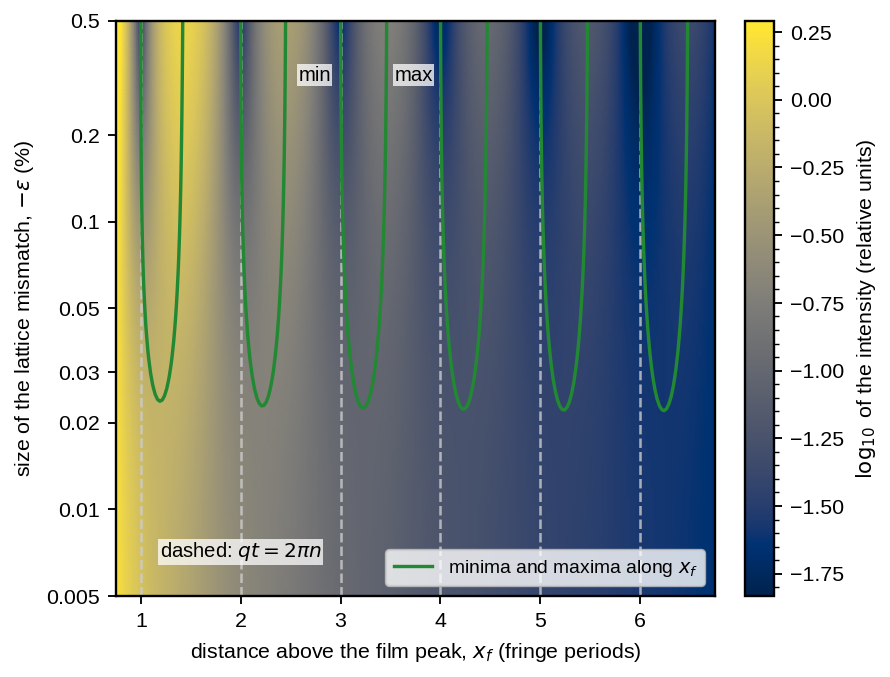

# How much mismatch does a thickness measurement need?

A crystalline film of 740 atomic layers, about 100 nm thick, sits on a thick substrate whose layer spacing is slightly larger. X-rays scattered by film and substrate interfere, and the resulting fringes reveal the film's thickness $t$. The map shows their calculated intensity for an ideal film, one sharp wavelength and single scattering, with every layer of film and substrate scattering equally strongly. Here $q$ is the momentum transfer along the surface normal, and $\varepsilon$ is the relative difference in layer spacing.

You can tune the mismatch by lightly doping the film, which barely changes its scattering strength, and want as little strain as possible. Two conditions must hold:

- all six minima in the plotted range exist;
- each lies within 0.05 fringe period of its dashed line, so that it can be read as $qt=2\pi n$.

Which value of $-\varepsilon$ do you choose?

**A.** 0.015%  
**B.** 0.03%  
**C.** 0.1%  
**D.** 0.4%

## Answer: C

Draw a horizontal line across the map at 0.1%. It cuts every green U twice, first at a minimum and then at a maximum. All six left-hand crossings lie close enough to their dashed lines.

**A fails because there are no minima to measure.** A line at 0.015% passes beneath every U. The interference is still there, but it only ripples a falling background without ever turning it upward.

An estimate shows where this happens. Well away from the film peak, the background falls by a fraction $2/x_f$ per period. The ripple's steepest relative rise is about $4\pi N|\varepsilon|/x_f$, with $N$ the number of layers. Both weaken as $1/x_f$, so the distance cancels, and minima require roughly

$$N|\varepsilon|>\frac{1}{2\pi}.$$

For 740 layers this gives $|\varepsilon|\approx0.022\%$. Compare that with the bottoms of the U's: they lie at almost the same height, with the first one slightly higher. For other films that match their substrate in scattering strength, the same rule applies: half as many layers need twice the mismatch.

**B fails on position.** All six minima exist, but follow the left branches down to 0.03%: they have bent to the right by more than the permitted 0.05 period. The falling background pushes each minimum outward. Because the shifts are similar, much of the error cancels in the spacing between neighbours, but the position of a single minimum would mislead you.

**D fails on strain.** It meets both fringe conditions, but the left branches are already nearly vertical at 0.1%, so there is little accuracy left to gain. For a coherently strained film with the same elastic constants, four times the mismatch stores sixteen times the elastic energy per volume. D's darker minima would be worth that price only if weak fringe contrast were the limiting problem.